# Self-consistent charge of a polar bond: limits, crossovers and charge iteration

## The model

I put two electrons in the lower molecular orbital formed from two real, normalised orbitals, A on the donor and B on the acceptor. Each site is neutral with one electron. I call $q$ the number of electrons moved from A to B, so A carries the charge $+qe$ and B the charge $-qe$. The diagonal elements are linear in the charges:

$$H_{AA}=\alpha_A-B_Aq+Jq,\qquad H_{BB}=\alpha_B+B_Bq-Jq .$$

Here $\alpha_A,\alpha_B$ are the neutral levels and $B_A,B_B$ the on-site slopes. The intersite Coulomb term for a separation $R$ is $J=k/R$, with $k=e^2/4\pi\epsilon_0$; dropping it means setting $J=0$. The level difference $D=H_{AA}-H_{BB}$ is then

$$D=D_0-Uq,\qquad D_0=\alpha_A-\alpha_B,\qquad U=B_A+B_B-2J. \tag{1}$$

I assume $D_0>0$ and $U>0$ throughout.

Let $s$ be the overlap, with $|s|<1$, let $t=H_{AB}$, and let $m$ be the mean of the diagonal elements. In Pauli matrices, $S=1+s\sigma_x$ and $H=mS+\tfrac12D\sigma_z+(t-sm)\sigma_x$. Since $\sigma_z$ anticommutes with $\sigma_x$, I have $S^{-1/2}\sigma_zS^{-1/2}=\sigma_z/\sqrt{1-s^2}$. Up to a multiple of the unit matrix, the Löwdin Hamiltonian $S^{-1/2}HS^{-1/2}$ is therefore

$$\frac{\tfrac12D\sigma_z+b\sigma_x}{\sqrt{1-s^2}},\qquad b=\frac{t-sm}{\sqrt{1-s^2}} .$$

Its lower eigenvector has $\langle\sigma_z\rangle=-D/\sqrt{D^2+4b^2}$, and the Löwdin population of A is $1+\langle\sigma_z\rangle$. The self-consistency condition and the bare susceptibility follow:

$$q=f(q)\equiv\frac{D}{\sqrt{D^2+4b^2}},\qquad \chi\equiv\frac{\partial f}{\partial D}=\frac{4b^2}{(D^2+4b^2)^{3/2}} . \tag{2}$$

I take the hopping $b$ to be nonzero and independent of $q$, and from here on $b$ stands for its magnitude. The charge without iteration is $q_0=f(0)=D_0/\sqrt{D_0^2+4b^2}$.

In the coefficients of the non-orthogonal orbitals the Mulliken charge is $c_B^2-c_A^2$, which equals $q/\sqrt{1-s^2}$ by the same matrix identity. Driving the levels with Mulliken charges thus replaces $U$ by $U/\sqrt{1-s^2}$ in the equation for $q$. I use Löwdin charges below.

## Two dimensionless groups

Three energies enter, $D_0$, $U$ and $b$, and a common rescaling of them leaves $q$ unchanged. The charge therefore depends on two ratios, which I choose as

$$\delta=\frac{D_0}{U},\qquad \beta=\frac{2b}{U}.$$

Solving (2) for the level difference gives $D=2b\,h(q)$, with $h(q)=q/\sqrt{1-q^2}$. Together with (1) this yields

$$\delta=q+\beta\,\frac{q}{\sqrt{1-q^2}} . \tag{3}$$

The right side is odd in $q$ and rises monotonically from zero to infinity between $q=0$ and $q=1$. There is therefore a single root, with $0<q<\min(1,\delta)$. Because $D<D_0$ at the root, also $q<q_0$.

From (2), $1-q^2=4b^2/(D^2+4b^2)$. The loop gain, which I define as $-f'(q)$ at the root, becomes

$$\Lambda=\chi U=\frac{(1-q^2)^{3/2}}{\beta} . \tag{4}$$

Implicit differentiation of $q=f(q)$ gives

$$\frac{\partial q}{\partial D_0}=\frac{\chi}{1+\Lambda},\qquad \frac{\partial q}{\partial U}=-\frac{q\chi}{1+\Lambda} . \tag{5}$$

The response to $D_0$ tends to $\chi$ for small gain and to $1/U$ for large gain. I place the feedback crossover at $\Lambda=1$, where the response is half the bare one.

## Limits of the charge

### Small offset, large $U$ or large hopping

For small $q$, equation (3) reads $\delta=(1+\beta)q+\tfrac12\beta q^3+O(q^5)$. Inverting it, I find

$$q=q_{\rm lin}-\frac{\beta}{2(1+\beta)}\,q_{\rm lin}^3+O(q_{\rm lin}^5),\qquad q_{\rm lin}=\frac{D_0}{U+2b} . \tag{6}$$

The factor $\beta/(1+\beta)$ lies between 0 and 1, so (6) covers the three limits $D_0\to0$, $U\to\infty$ and $b\to\infty$. The last two give

$$q=\frac{D_0}{U}\left[1-\frac{2b}{U}+O(U^{-2})\right],\qquad q=\frac{D_0}{2b}\left[1-\frac{U}{2b}+O(b^{-2})\right].$$

The stiffnesses $U$ and $2b$ add in $q_{\rm lin}$. At small charge, the crossover between Coulomb-limited and hopping-limited transfer is therefore at $\beta=1$.

### Small $U$

Evaluating (5) at $U=0$ gives $q=q_0(1-\chi_0U)+O(U^2)$, where $\chi_0$ is $\chi$ at $D=D_0$. To first order, iteration lowers the charge by the fraction $\chi_0U$.

### Small hopping with $\delta<1$

I write (3) as $q=\delta-\beta h(q)$ and substitute it into itself. With $h'=(1-q^2)^{-3/2}$, the result is

$$q=\delta-\frac{\beta\delta}{\sqrt{1-\delta^2}}+\frac{\beta^2\delta}{(1-\delta^2)^2}+O(\beta^3). \tag{7}$$

The remaining level difference is $D\simeq2b\delta/\sqrt{1-\delta^2}$, which closes linearly in $b$. In this regime charge flows until the two levels are aligned to within an energy of order $b$.

### Small hopping with $\delta>1$, or large offset

Now the levels stay apart, because $D>D_0-U>0$. I set $p=1-q$ and $\eta=\beta/(\delta-1)$. With $x=D/2b=(\delta-1+p)/\beta$, equation (2) expands as $p=1/(2x^2)-3/(8x^4)+\dots$. Inserting the leading value $p=\eta^2/2$ into $x$ gives

$$q=1-\frac{\eta^2}{2}+\left[\frac38+\frac{1}{2(\delta-1)}\right]\eta^4+O(\eta^6). \tag{8}$$

This holds for $\beta\to0$ at fixed $\delta>1$, and also for $\delta\to\infty$ at fixed $\beta$.

### The corner at $\delta=1$

The coefficients in (7) and (8) diverge at $\delta=1$, so I expand (3) about $q=1$ instead:

$$\delta-1+p=\frac{\beta}{\sqrt{2p}}\left[1-\tfrac34p+O(p^2)\right].$$

The terms balance when $p$ and $\delta-1$ are both of order $p_0=(\beta^2/2)^{1/3}$. Putting $p=p_0y$ and $\delta-1=p_0z$, and letting $\beta\to0$ at fixed $z$, leaves an equation without parameters:

$$z+y=y^{-1/2}. \tag{9}$$

For $z\to-\infty$ it gives $y\simeq|z|+|z|^{-1/2}$, which matches the first two terms of (7) near $\delta=1$. For $z\to+\infty$ it gives $y\simeq z^{-2}$, which matches (8). At $z=0$, keeping the term $\tfrac34p$,

$$q=1-p_0+\tfrac12p_0^2+O(p_0^3). \tag{10}$$

The corner is thus rounded over a range of $D_0$ of order $p_0U=(2b^2U)^{1/3}$.

Equations (7), (8) and (10) together establish

$$\lim_{b\to0}q=\min\!\left(1,\frac{D_0}{U}\right).$$

The deviation from this limit scales as $b$ below the corner, as $b^{2/3}$ at it and as $b^2$ above it. Without iteration, $q_0=1-2b^2/D_0^2+O(b^4)$ tends to 1 for every positive $D_0$. For $D_0<U$ the two treatments therefore have different limits.

The corner at $\delta=1$ sharpens as the hopping falls, as the root of (3) shows when I plot it against $\delta$ at fixed $\beta$ = 1.13, 0.282, 0.0565 and 0.0113, values that recur in the numerical example below. The curves approach the limit $\min(1,\delta)$ from below, and they do so most slowly at the corner itself.

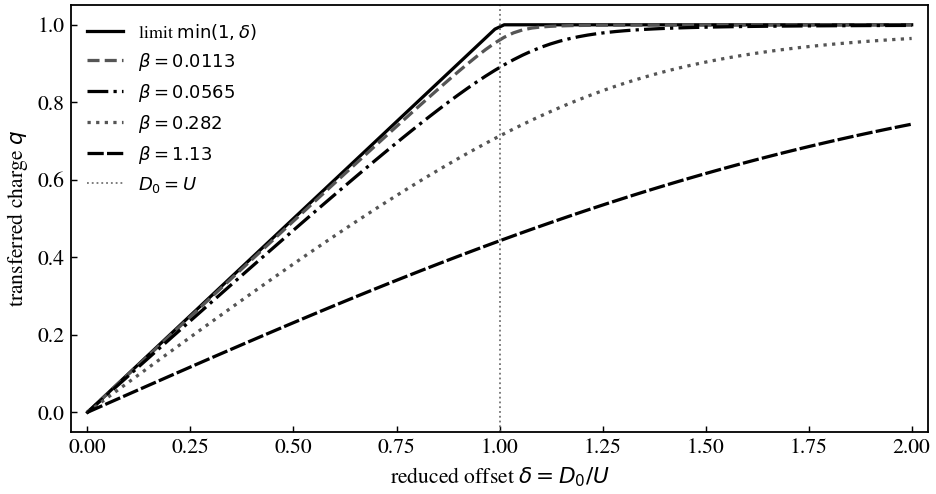

## Convergence of the charge iteration

I iterate with a mixing parameter $0<\lambda\le1$:

$$q^{(n+1)}=q^{(n)}+\lambda\left[f(q^{(n)})-q^{(n)}\right].$$

To first order, each step multiplies a small deviation from the root by $1-\lambda(1+\Lambda)$. The root attracts nearby iterates when

$$\lambda<\lambda_c=\frac{2}{1+\chi U}, \tag{11}$$

and it repels them, with alternating sign, when $\lambda>\lambda_c$. At $\lambda=\lambda_c/2$ the linear error term vanishes.

### A bound for any starting charge

Condition (11) is local, since it uses $\chi$ at the root. For any trial charge, (2) gives $0<\chi U\le1/\beta$, with the maximum at $D=0$. The slope of the iteration map therefore lies between $1-\lambda(1+1/\beta)$ and $1-\lambda$. By Banach's fixed-point theorem the iteration converges from every start if

$$\lambda<\lambda_g=\frac{2\beta}{1+\beta}=\frac{4b}{U+2b} .$$

The two bounds on the slope have equal magnitude at $\lambda=2\beta/(1+2\beta)$. With that mixing, every step divides the error by at least $1+2\beta$. The number of steps per decade of error is then at most

$$n_{10}=\frac{\ln10}{\ln(1+2\beta)},$$

which grows as $(U/4b)\ln10$ for small hopping.

### The gain at small hopping

Inserting (7), (10) and (8) in turn into (4), I obtain

$$\Lambda=\begin{cases}(1-\delta^2)^{3/2}/\beta+3\delta^2+O(\beta), & \delta<1,\\ 2-3p_0+O(p_0^2), & \delta=1,\\ \beta^2/(\delta-1)^3+O(\beta^4), & \delta>1.\end{cases}$$

Below the corner the critical mixing vanishes linearly with the hopping, $\lambda_c\simeq2\beta/(1-\delta^2)^{3/2}$. At the corner it tends to $2/3$. Above the corner it tends to 2, so the root is stable without damping.

### Where damping becomes necessary

By (11), the undamped iteration loses local stability at $\Lambda=1$, the same line as the feedback crossover. For $\beta>1$ the gain is below 1 at every $\delta$. For $\beta<1$ I set $w=\beta^{2/3}$; then (4) gives $q=\sqrt{1-w}$ on the line, and (3) gives

$$\delta_c=(1+w)\sqrt{1-w}. \tag{12}$$

The gain falls as $\delta$ rises, so damping is needed for $\delta<\delta_c$. For small $\beta$ the boundary is $\delta_c\simeq1+\tfrac12\beta^{2/3}$, inside the rounded corner. Its maximum is $4\sqrt6/9$, reached at $w=1/3$. Hence, if $2b>U$ or $D_0>(4\sqrt6/9)\,U$, the root is stable without damping, whatever the value of the remaining energy.

## Numbers for a Na adatom on an Al cluster

Orbital A represents the Na valence orbital, and B a single orbital of the cluster. I assume that the neutral cluster level lies at $\alpha_B=-W$, where $W$ = 4.31 eV is the compiled Al(100) work function (listed by Tran, 2019). I treat the cluster charge as a rigid, uniform spherical shell of radius $a$, with the adatom a distance $d$ outside it. This makes $B_B=k/a$ and $J=k/(a+d)$.

The other parameters are assumed round values:

- adatom level $-\alpha_A$ = 3.0 eV and slope $B_A$ = 4.5 eV;
- hopping $b$ = 0.5 eV;
- radius $a$ = 0.5 nm and distance $d$ = 0.25 nm.

All results below belong to this model. The inputs give $D_0$ = 1.31 eV, $B_B$ = 2.88 eV and $J$ = 1.92 eV. Without iteration the charge is $q_0$ = 0.795. Solving the self-consistency condition numerically gives:

| Quantity | Intersite term kept | Intersite term dropped |
|---|---|---|
| $U$ (eV) | 3.54 | 7.38 |
| $\delta$ | 0.370 | 0.178 |
| $\beta$ | 0.282 | 0.136 |
| $q$ | 0.286 | 0.156 |
| $\Lambda$ | 3.12 | 7.11 |
| $\lambda_c$ | 0.486 | 0.247 |
| $\lambda_g$ | 0.441 | 0.239 |
| $n_{10}$ | 5.14 | 9.60 |

Both columns have $\delta<1$, $\beta<1$ and $\Lambda>1$, so both need damping. A mixing between 0.247 and 0.441 converges from any start with the intersite term, but makes the root repelling without it. I keep the intersite term from here on.

The root is 0.2858, against 0.2859 from the two terms of (6) and 0.2972 from the three terms of (7). Starting from neutral sites, the undamped iterates are 0.795, −0.833, 0.974 and −0.906. They approach a two-cycle between 0.976 and −0.906, in which the bond reverses its polarity at each step.

### Varying the hopping and the offset

At fixed $D_0$ and $U$, a range of assumed hoppings gives:

| $b$ (eV) | $\beta$ | $q_0$ | $q$ | $\Lambda$ | $\lambda_c$ |
|---|---|---|---|---|---|
| 0.02 | 0.0113 | 0.9995 | 0.3656 | 71.4 | 0.0276 |
| 0.1 | 0.0565 | 0.9885 | 0.3490 | 14.6 | 0.128 |
| 0.5 | 0.282 | 0.7949 | 0.2858 | 3.12 | 0.486 |
| 2 | 1.13 | 0.3112 | 0.1724 | 0.846 | 1.08 |
| 10 | 5.65 | 0.0654 | 0.0556 | 0.176 | 1.70 |

As $b$ falls, $q$ approaches $\delta$ = 0.370 while $q_0$ approaches 1. By (12), the gain passes through 1 at $b$ = 1.68 eV. If I instead hold $b$ = 0.5 eV and raise the offset, the gain passes through 1 at $D_0$ = 3.82 eV. The corner lies at $D_0$ = 3.54 eV, with a rounding scale $(2b^2U)^{1/3}$ of 1.21 eV.

### Varying the cluster radius and the distance

At fixed $D_0$, $b$, $B_A$ and $d$, the radius enters through

$$U(a)=B_A+\frac{k}{a}-\frac{2k}{a+d}.$$

For $a\ll d$ this is $k/a+B_A-2k/d+O(a)$, so by (6) the charge vanishes as $D_0a/k$. For $a\gg d$ it is $B_A-k/a+2kd/a^2+O(a^{-3})$, so the charge falls towards its value at $U=B_A$, which is 0.237. Between these regimes $dU/da$ vanishes at $(a+d)^2=2a^2$, giving

$$a_*=(1+\sqrt2)\,d,\qquad U_{\min}=B_A-(3-2\sqrt2)\,\frac{k}{d}.$$

Here $a_*$ = 0.604 nm and $U_{\min}$ = 3.51 eV. This exceeds $D_0$, so the model stays below the corner at every radius.

By (5) the charge decreases with $U$, and by (4) the gain then increases with $U$. The radius $a_*$ thus gives both the largest charge, 0.288, and the smallest gain, 3.09. That gain exceeds 1, so the iteration needs damping at every radius.

Finally, I remove the adatom at $a$ = 0.5 nm, taking $d\to\infty$ and $b\to0$ with the neutral levels and slopes fixed. Then $J\to0$, and the self-consistent charge tends to $D_0/(B_A+B_B)$ = 0.178, against 1 without iteration, while $\lambda_c$ vanishes in proportion to $b$.